Dear colleague,

The relative phase between the bar and cross outputs of a mirror-symmetric 2×2 coupler is tied to its loss. If t is the bar amplitude, r the cross amplitude and φ = arg(r/t) their relative phase, then

|cos φ| ≤ (1 − |t|² − |r|²) / (2|t||r|).

I derive this below from linearity, symmetry and passivity. I then turn it into an interferometer measurement and put in the numbers for a silicon nitride coupler with a stated loss.

First, the premises. Light of a single frequency enters through two guides on the left, with complex amplitudes a₁ (upper) and a₂ (lower), and leaves through two guides on the right, with amplitudes b₁ (upper) and b₂ (lower). Each guide carries one mode. At the reference planes the guides are far enough apart for their powers to add, and the amplitudes are scaled so that |a₁|² is the power entering the upper guide, and likewise for the others. Fields vary in time as exp(−iωτ), where τ is time. The opposite convention replaces every amplitude by its complex conjugate, which reverses the sign of φ and leaves cos φ unchanged.

Four properties of the device are assumed.

(i) It is linear, so b = T a with a 2×2 matrix T.

(ii) It has a mirror plane that exchanges the upper and lower guides. The lower mode is defined as the mirror image of the upper one, at the inputs and at the outputs, and the reference planes respect the mirror.

(iii) It is passive: the power leaving never exceeds the power entering, whatever a₁ and a₂ are. No light enters through any other channel.

(iv) It is reflectionless: no power returns through the input guides.

Symmetry fixes the form of T. Let P be the matrix that exchanges the two components of a vector. By (ii), exchanging the inputs exchanges the outputs, so T P = P T. Written out by rows, the two products are

T P = [T₁₂, T₁₁; T₂₂, T₂₁],
P T = [T₂₁, T₂₂; T₁₁, T₁₂].

Equality of the entries gives T₁₂ = T₂₁ and T₁₁ = T₂₂. With t for the common diagonal entry and r for the common off-diagonal entry,

b₁ = t a₁ + r a₂,
b₂ = r a₁ + t a₂. (1)

I take both t and r to be nonzero, since otherwise φ has no meaning. Moving both output planes by the same distance along identical guides multiplies t and r by the same factor and leaves φ unchanged.

Now the power balance. The squared moduli of the two lines of (1) are

|b₁|² = |t|²|a₁|² + |r|²|a₂|² + 2 Re(t* r a₁* a₂),
|b₂|² = |r|²|a₁|² + |t|²|a₂|² + 2 Re(r* t a₁* a₂).

In the sum, the interference terms combine into 2 Re[(t* r + r* t) a₁* a₂]. The bracket t* r + r* t is a number plus its complex conjugate, so it is real and equals 2 Re(t* r). By the definition of φ, t* r = |t||r| exp(iφ), and therefore 2 Re(t* r) = 2|t||r| cos φ. With the abbreviation

η = |t|² + |r|²

the total output power is

|b₁|² + |b₂|² = η (|a₁|² + |a₂|²) + 4|t||r| cos φ Re(a₁* a₂). (2)

The number η has a direct meaning. If light enters one guide alone, the product a₁* a₂ vanishes and the fraction η of the input power leaves through the two outputs. Hence 1 − η is the single-input loss. By (iv) none of it is reflected into the input guides, so it is power absorbed in the device or scattered out of the guided modes.

Single-input measurements give |t|, |r| and η. The interference term in (2) appears when both inputs are lit, and this is where passivity constrains the phase. Take inputs of equal power, with unit total power and relative phase ψ:

a₁ = 1/√2, a₂ = exp(iψ)/√2.

Then Re(a₁* a₂) = (cos ψ)/2, and (2) becomes

P_out(ψ) = η + 2|t||r| cos φ cos ψ. (3)

Passivity requires P_out(ψ) ≤ 1 for every ψ. At ψ = 0 and at ψ = π this gives the two conditions

η + 2|t||r| cos φ ≤ 1,
η − 2|t||r| cos φ ≤ 1.

Together they say that 2|t||r||cos φ| ≤ 1 − η. Division by the positive number 2|t||r| gives the bound

|cos φ| ≤ (1 − |t|² − |r|²) / (2|t||r|). (4)

So (4) is necessary. It is also sufficient for passivity when η ≤ 1. To see this, expand |(|a₁| − |a₂|)|² ≥ 0, which gives 2|a₁||a₂| ≤ |a₁|² + |a₂|², and hence 2|Re(a₁* a₂)| ≤ |a₁|² + |a₂|². Inserted into (2), this yields

|b₁|² + |b₂|² ≤ (η + 2|t||r||cos φ|)(|a₁|² + |a₂|²),

and under (4) the first factor on the right is at most 1. The two trial inputs ψ = 0 and ψ = π have therefore extracted everything that passivity says about the matrix in (1).

The same two inputs show where the phase comes from. For a₁ = a₂, equation (1) gives b₁ = b₂ = (t + r)a₁. For a₂ = −a₁ it gives b₁ = −b₂ = (t − r)a₁. The even and odd combinations thus pass through the device without mixing, with amplitude factors

s₊ = t + r, s₋ = t − r.

Their power transmissions are

p₊ = |t + r|² = η + 2|t||r| cos φ,
p₋ = |t − r|² = η − 2|t||r| cos φ. (5)

Half the sum and half the difference of these two lines are

η = (p₊ + p₋)/2,
cos φ = (p₊ − p₋)/(4|t||r|). (6)

The single-input loss is the mean loss of the even and odd combinations. The departure of φ from a quarter turn measures the difference between their transmissions. If both lose the same fraction of power, then cos φ = 0 even though the device is lossy. Loss permits a departure from a quarter turn, and unequal loss of the two combinations produces it.

Equation (6) also identifies the case of equality in (4). If cos φ is positive and as large as the bound allows, then p₊ = 1 and p₋ = 2η − 1. If cos φ is negative and at its limit, the roles are exchanged. At the limit one combination passes without loss, and the other carries all of it.

Could a sharper bound follow from the same premises? It could not, because every pair s₊, s₋ with moduli at most 1 can be realised by a passive system. Give each combination its own loss channel, and let s stand for either s₊ or s₋. Couple the combination to its channel by the matrix with rows

[s, q] and [q, −s*], where q = √(1 − |s|²).

Its first column has squared length |s|² + q² = 1, and its second column has squared length q² + |s|² = 1. The inner product of the first column with the second is s* q − q s* = 0. The matrix is therefore unitary, and it conserves the total power in the combination and its loss channel. If the loss channel receives no input and its output is discarded, what remains is transmission with amplitude s. With t = (s₊ + s₋)/2 and r = (s₊ − s₋)/2 this gives the matrix in (1). Every φ allowed by (4) with η ≤ 1 is thus reached by a linear, mirror-symmetric, passive and reflectionless model.

Next, the lossless case. For η = 1 the right side of (4) is zero, so cos φ = 0 and

φ = +π/2 or φ = −π/2, up to whole turns.

Both signs occur. Suppose the even and odd combinations pass without loss and acquire phases σ + χ and σ − χ. Then s₊ = exp(i(σ + χ)) and s₋ = exp(i(σ − χ)), and half their sum and half their difference are

t = exp(iσ) cos χ, r = i exp(iσ) sin χ.

For χ between 0 and π/2 both cos χ and sin χ are positive, so r/t = i tan χ has phase +π/2. For χ between π/2 and π the cosine is negative, and r/t has phase −π/2. Zero loss therefore fixes φ to a quarter turn in magnitude and leaves its sign to the design.

For a lossy coupler it is convenient to measure the phase from the nearer of these two values. Write φ = π/2 + δ or φ = −π/2 + δ, with δ between −π/2 and π/2. In the first case cos φ = −sin δ, and in the second cos φ = sin δ. Either way |cos φ| = |sin δ|. Let κ = |r|²/η be the fraction of the transmitted power that crosses over, so that |t|² = η(1 − κ) and |r|² = ηκ. Then |t||r| = η√(κ(1 − κ)), and (4) reads

|sin δ| ≤ (1/η − 1) / (2√(κ(1 − κ))). (7)

Because κ(1 − κ) = 1/4 − (κ − 1/2)², the denominator is largest at κ = 1/2. At a given loss, equal splitting has the tightest bound. Towards κ = 0 or κ = 1 the right side of (7) grows, and once it reaches 1 the phase is unrestricted. In terms of the amplitudes this happens when 1 − |t|² − |r|² ≥ 2|t||r|, which is the same as |t| + |r| ≤ 1.

If the single-input loss is quoted as A decibels, then η = 10^(−A/10). For equal splitting the denominator in (7) is 1, and

|sin δ| ≤ 10^(A/10) − 1. (8)

This restricts the phase as long as the right side is below 1. The largest allowed |δ| is then the arcsine of the right side. Its slope at A = 0 is (ln 10)/10 radians per decibel, or 13.2 degrees per decibel, because the arcsine has unit slope at zero and 10^(A/10) = exp(A (ln 10)/10).

How much loss does it take before passivity no longer restricts the phase? The largest |δ| allowed by (7) is plotted against the single-input loss A, with the crossed fraction κ held at 0.5, 0.1 and 0.01. For equal splitting it reaches a quarter turn only at A = 3.01 dB, while the more unequal couplers reach it at smaller losses.

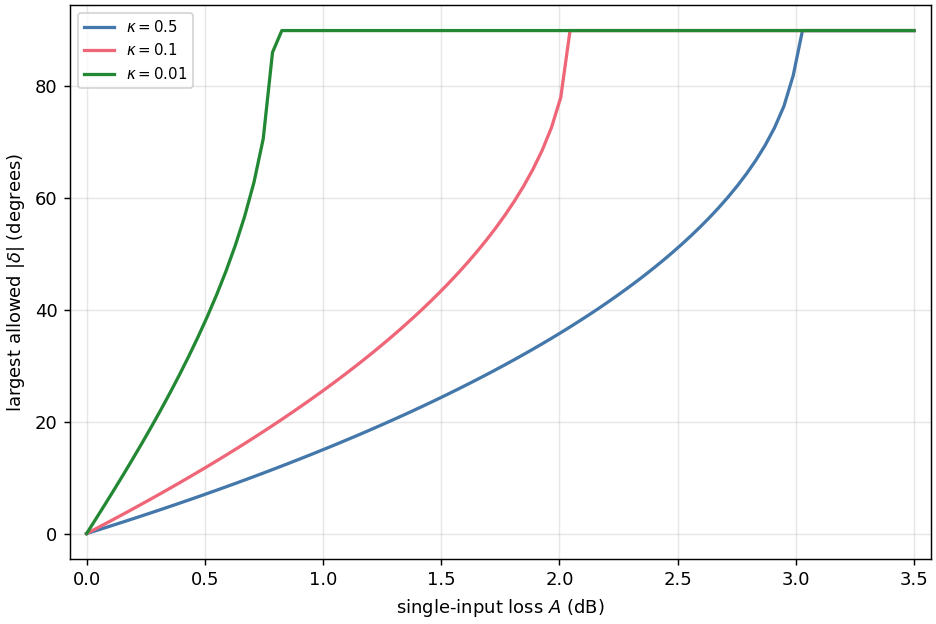

Now to a way of measuring δ. Place two identical couplers in series to form a Mach–Zehnder interferometer. Let θ be the phase acquired in the upper arm minus that in the lower arm, and let g > 0 be the ratio of the upper to the lower arm's amplitude transmission. I assume that g does not change when θ is tuned, and that light lost in the first coupler does not re-enter the guides. Up to a factor common to both arms, the arms multiply the upper amplitude by g exp(iθ) and the lower one by 1. The whole interferometer has the matrix M = T D T, where D is diagonal with entries g exp(iθ) and 1. Multiplying out gives

M₁₁ = g t² exp(iθ) + r²,
M₂₂ = g r² exp(iθ) + t²,
M₁₂ = M₂₁ = t r (g exp(iθ) + 1). (9)

The entry M₁₁ describes light that enters the upper guide and leaves by the upper guide. Since r² = t² (|r|²/|t|²) exp(2iφ), its squared modulus is

|M₁₁|² = g²|t|⁴ + |r|⁴ + 2g|t|²|r|² cos(θ − 2φ).

The same step for the lower guide gives

|M₂₂|² = g²|r|⁴ + |t|⁴ + 2g|t|²|r|² cos(θ + 2φ).

Each power is smallest where its cosine equals −1. For the upper guide this is θ = 2φ + π, and for the lower guide θ = −2φ + π, up to whole turns. With φ = ±π/2 + δ, the terms ±π and π add up to a whole number of turns for either sign, and the minima lie at

θ_upper = 2δ, θ_lower = −2δ. (10)

The cross power |M₁₂|² is proportional to g² + 1 + 2g cos θ and has its minimum at θ = π, whatever δ is.

The absolute value of θ may be unknown, because the arms can differ by a fixed phase θ₀. If your phase shifter adds θ_h, then θ = θ₀ + θ_h, and the fixed part drops out of the difference between two settings. The recipe has three steps. Light the upper input and find the setting that minimises the upper output. Light the lower input and find the setting that minimises the lower output. Subtract the second setting from the first. By (10) the difference is

Δθ = θ_upper − θ_lower = 4δ, (11)

up to whole turns. When |δ| < π/4, the value of Δθ between −π and π identifies δ without ambiguity. Neither the splitting fraction nor the arm ratio g enters (11). They set the depth of the minima and not their positions.

Together with (6), the measurement also yields the difference in transmission between the even and odd combinations:

|p₊ − p₋| = 4|t||r| |sin(Δθ/4)|.

It does not tell which combination loses more, because (10) is the same for φ near +π/2 and near −π/2. Equation (3) can settle this if you can light both inputs with a known relative phase. Compare the total output at ψ = 0 with that at ψ = π: the larger of the two belongs to the combination with the smaller loss.

One premise can be relaxed. Suppose the coupler also reflects some light into its input guides. The reflected power is never negative, so passivity of the full device still requires |b₁|² + |b₂|² ≤ |a₁|² + |a₂|². Every step from (2) to (4) then goes through unchanged. What changes is the meaning of 1 − η, which now includes the reflected power. Premise (iv) is used to read 1 − η as absorption and scattering, and to write M = T D T with no light returning from the second coupler to the first. It is not needed to obtain the bound.

Finally, the numbers. Take a silicon nitride coupler at a vacuum wavelength of 780 nm, with a single-input loss of A = 0.02 dB and an assumed crossed fraction κ = 0.5. The material enters through the stated loss, so no refractive index is needed. The transmitted fraction is

η = 10^(−A/10) = 0.99541,

and the lost fraction is 1 − η = 0.00459. Equation (8) gives

|cos φ| = |sin δ| ≤ 10^(A/10) − 1 = 0.00462,

so that |δ| ≤ 0.264 degrees. On the branch near +π/2 the relative phase must lie between 89.74 and 90.26 degrees. Expressed as an optical path in vacuum, λ|δ|/(2π), the largest departure is 0.573 nm.

At this limit one of the two combinations passes without loss. The other transmits the fraction 2η − 1 = 0.99081, which is a loss of 0.0401 dB. In the interferometer, the two settings of (11) can then differ by at most

|Δθ| = 4|δ| = 1.06 degrees.

A larger difference would contradict at least one of the assumptions made above.